ELEMENT-SPECIFIC DEMAGNETISATION TIME FROM ROTATIONAL SPIN DIFFUSION: LIMITS AND SCALING

1. Model and result

Premises. Each atom carries a classical moment μs of fixed length μ and direction s, |s| = 1. The bath is a white-noise field b (in tesla, Stratonovich sense), isotropic and independent from site to site:

  ds/dt = −[γ/(1+α²)] [ s×b + α s×(s×b) ],  ⟨b_i(t) b_j(t′)⟩ = 2D_b δ_ij δ(t−t′).

Here γ > 0 is in rad s⁻¹ T⁻¹, α is the damping and T the bath temperature. A deterministic field B, where present, adds to b. The reduced magnetisation of an element is m = ⟨s·n⟩, with n its initial direction.

Step 1: diffusion constant. Across s, the map b → s×b + α s×(s×b) is a quarter turn plus a multiplication by −α. It multiplies the variance by 1+α². Each tangential component of s therefore gains variance 2D dt in a time dt, with

  D = γ²D_b/(1+α²).

Step 2: decay of the mean. For B = 0 the mean step can depend on s alone. By rotational symmetry about s it is parallel to s. Fixed length requires s·ds + ½|ds|² = 0, and ⟨|ds|²⟩ = 4D dt, so ⟨ds⟩ = −2D s dt. Averaging over the ensemble gives

  dm/dt = −2D m.

Step 3: temperature. Put B along z and let z = s·B/B. The damping term gives dz/dt = [αγB/(1+α²)](1−z²). The probability current is

  J = (1−z²) { [αγB/(1+α²)] P − D ∂P/∂z }.

It must vanish for the Boltzmann density P ∝ exp(μBz/k_BT). Hence

  D = αγk_BT/[μ(1+α²)],  D_b = αk_BT/(γμ).

Result for zero field and zero exchange:

  m(t) = m(0) exp(−t/τ),  τ = 1/(2D) = μ(1+α²)/(2αγk_BT).

At equal α, γ and T, the element with the larger moment loses order more slowly.

2. Dimensional analysis

The quantities μ (J/T), γ (1/(s T)) and k_BT (J) form one time,

  t₀ = μ/(γk_BT).

A fixed field B and an exchange energy k_BT_C add two pure numbers besides α:

  ξ = μB/(k_BT),  θ = T_C/T.

For a given initial distribution, the relaxation time of m is t₀ times a function of α, ξ and θ. For ξ = θ = 0 this function is (1+α²)/(2α).

With γ = gμ_B/ħ and μ = nμ_B, the Bohr magneton cancels:

  t₀ = (n/g) ħ/(k_BT).

3. Damping: small and large α

  α ≪ 1:  τ = [t₀/(2α)] (1 + α²)
  α ≫ 1:  τ = (αt₀/2) (1 + 1/α²)

Both lines are rearrangements of the full result; the second term in each bracket is the correction. The logarithmic slope is

  d ln τ/d ln α = (α²−1)/(α²+1).

It runs from −1 to +1 and vanishes at α = 1. This is the crossover and the minimum, τ_min = t₀. Below it, more damping means stronger thermal agitation and faster loss. Above it, more damping slows the motion.

The relaxation time τ in units of t₀ is plotted against the damping α for zero field and zero exchange, together with the leading forms for small and large α. The full result follows one limiting line on each side and passes through its minimum at α = 1. The two lines cross there at half the full value.

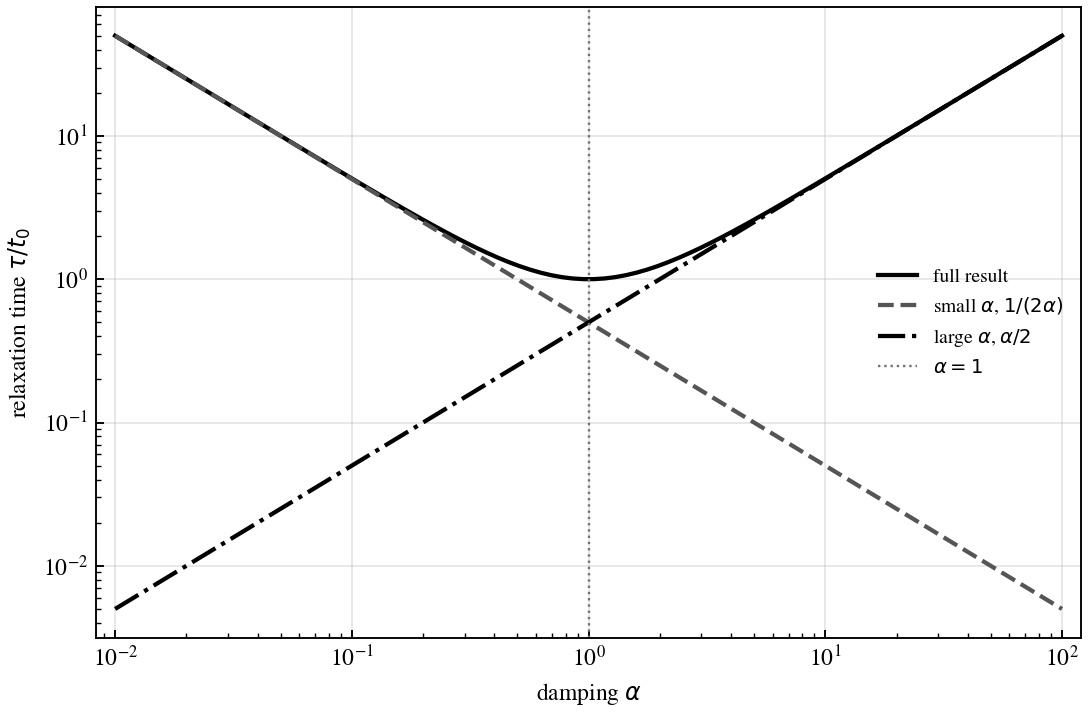

4. Fixed field: small and large ξ

Take a distribution symmetric about B. The mean of any function f(z) changes at the rate ⟨Lf⟩, with

  Lf = D { [(1−z²)f′]′ + ξ(1−z²)f′ }.

The magnetisation now relaxes to its equilibrium value in the field, and the slowest mode decays at rate ΛD. For ξ = 0, Λ = 2.

Small ξ. Legendre polynomials obey

  (1−z²)P_l′ = [l(l+1)/(2l+1)] (P_{l−1} − P_{l+1}).

The field couples P₁ to P₂ with amplitude −2ξ/3, and P₂ back to P₁ with 6ξ/5. The unperturbed eigenvalues of L/D are −2 and −6. P₀ is stationary and gives no shift. Second-order perturbation theory gives

  −Λ = −2 + (−2ξ/3)(6ξ/5)/4,  so  Λ = 2(1 + ξ²/10 + …).

Large ξ. The moment stays near z = 1. With x = ξ(1−z),

  L/D = 2ξ [x∂² + (1−x)∂] + V,  V = −x²∂² + (x²−2x)∂,  ∂ = d/dx.

The first part has the Laguerre polynomials L_n as eigenfunctions, with eigenvalues −2ξn. Direct substitution gives V L₁ = 2L₁ − 2L₂. L is symmetric under the weight e^(−x), so the first-order shift is 2 and the second-order shift is (−2)²/(2ξ):

  Λ = 2(ξ − 1 − 1/ξ + …).

The leading time is then

  1/(2Dξ) = (1+α²)/(2αγB),

free of both μ and T. The rule that larger moments relax more slowly belongs to the small-ξ side.

Crossover. The leading rates 2D and 2Dξ meet at ξ = 1, that is at B = k_BT/μ, or T = μB/k_B, or μ = k_BT/B. There the full eigenvalue gives a rate 1.10 times 2D.

5. Exchange: small and large θ

Treat exchange within the element by a mean field along the magnetisation, B_ex = 3k_BT_C m/μ, and set the external field and the coupling to other elements to zero. Then ξ = 3θm, and L acting on z gives

  dm/dt = −(1/τ) [ m − (3θ/2) m⟨1−z²⟩ ].

Since ⟨1−z²⟩ ≥ 0, exchange cannot speed up the loss of a positive m.

Start from full alignment, m = 1. Here ⟨1−z²⟩ = 0, so the first slope is −1/τ for every θ. ⟨1−z²⟩ grows at the initial rate 4D, which gives

  m = 1 − t/τ + (1+3θ)(t/τ)²/2 + … .

The quadratic term equals the linear one at t = 2τ/(1+3θ), which sets the scale on which the short-time form ends.

Tail, m ≪ 1, T > T_C. To first order in m, ⟨1−z²⟩ = 2/3, so the decay is exponential with

  τ_ex = τ/(1−θ) = μ(1+α²)/[2αγk_B(T−T_C)].

  T ≫ T_C:  τ_ex = τ(1 + T_C/T + …), with τ ∝ 1/T
  T → T_C:  τ_ex ∝ 1/(T−T_C)

At T = 2T_C exchange doubles the tail time; this marks the crossover.

Next order in m. Let q = ⟨P₂⟩. Then ⟨1−z²⟩ = (2/3)(1−q), and to order m²

  dq/dt = −6Dq + (18/5)Dθm².

In the tail q follows m², which decays at rate 4D(1−θ). This gives q = 9θm²/[5(1+2θ)] and

  dm/dt = −(1/τ) { (1−θ)m + 9θ²m³/[5(1+2θ)] }.

The two terms are equal at m_c² = 5(1−θ)(1+2θ)/(9θ²), which goes to zero at T_C. At T = T_C the cubic term remains alone, and the exponential turns into a power law:

  1/m² = 1/m(0)² + (6/5) t/τ,  m(0) ≪ 1.

6. Numbers: model iron moments of a GdFeCo film at 1200 K

Assumed parameters: iron moment 2 μ_B, gadolinium moment 7 μ_B, g = 2 and α = 0.02 for both elements, and T_C = 500 K for exchange within the iron sublattice. The times below belong to this model.

Without exchange:
  t₀ = 6.37 fs
  τ(Fe) = 159 fs
  τ(Gd) = 557 fs

The ratio τ(Gd)/τ(Fe) is the ratio of moments, 3.50. When iron has fallen to a fraction 0.1 of its initial magnetisation, after 367 fs, gadolinium retains a fraction 0.518. This follows from m_Gd = m_Fe^(μ_Fe/μ_Gd) for equal starting values of 1. Unequal damping changes the order of the two elements once μ(1+α²)/α is larger for iron.

Damping scan for iron, same temperature, no exchange:

  α = 0.1:  τ = 32.1 fs
  α = 0.5:  τ = 7.96 fs
  α = 1:  τ = 6.37 fs
  α = 10:  τ = 32.1 fs

The first and last entries agree because τ is unchanged under α → 1/α. At α = 0.02 the correction α² is 4.00 × 10⁻⁴, so the small-α form applies.

Applied field of 1 T, without exchange:
  ξ = 0.00112, which raises the relaxation rate by the fraction ξ²/10 = 1.25 × 10⁻⁷
  crossover field at 1200 K: 893 T
  crossover temperature at 1 T: 1.34 K
  limiting time far below that temperature: 142 ps

Exchange within iron, no applied field:
  θ = 0.417
  tail time τ_ex = 273 fs, a factor 1.71 above τ
  end of the short-time form from full alignment: 2τ/(1+3θ) = 142 fs
  m_c = 1.85

The temperature lies above 2T_C, so exchange less than doubles the tail time. Since m_c exceeds 1, the cubic term stays below the linear one for every 0 < m ≤ 1 in the truncated equation. In this model τ gives the initial slope from full alignment, and τ_ex gives the final decay.

7. Scaling summary

  Zero field, no exchange:  τ = μ(1+α²)/(2αγk_BT); linear in μ, inverse in T
  Zero field, no exchange, α = 1:  shortest time, μ/(γk_BT)
  Fixed field, μB ≫ k_BT:  (1+α²)/(2αγB); free of μ and T
  Mean-field exchange, T > T_C, small m:  T is replaced by T − T_C
  Mean-field exchange, T = T_C, small m:  m ∝ t^(−1/2) at long times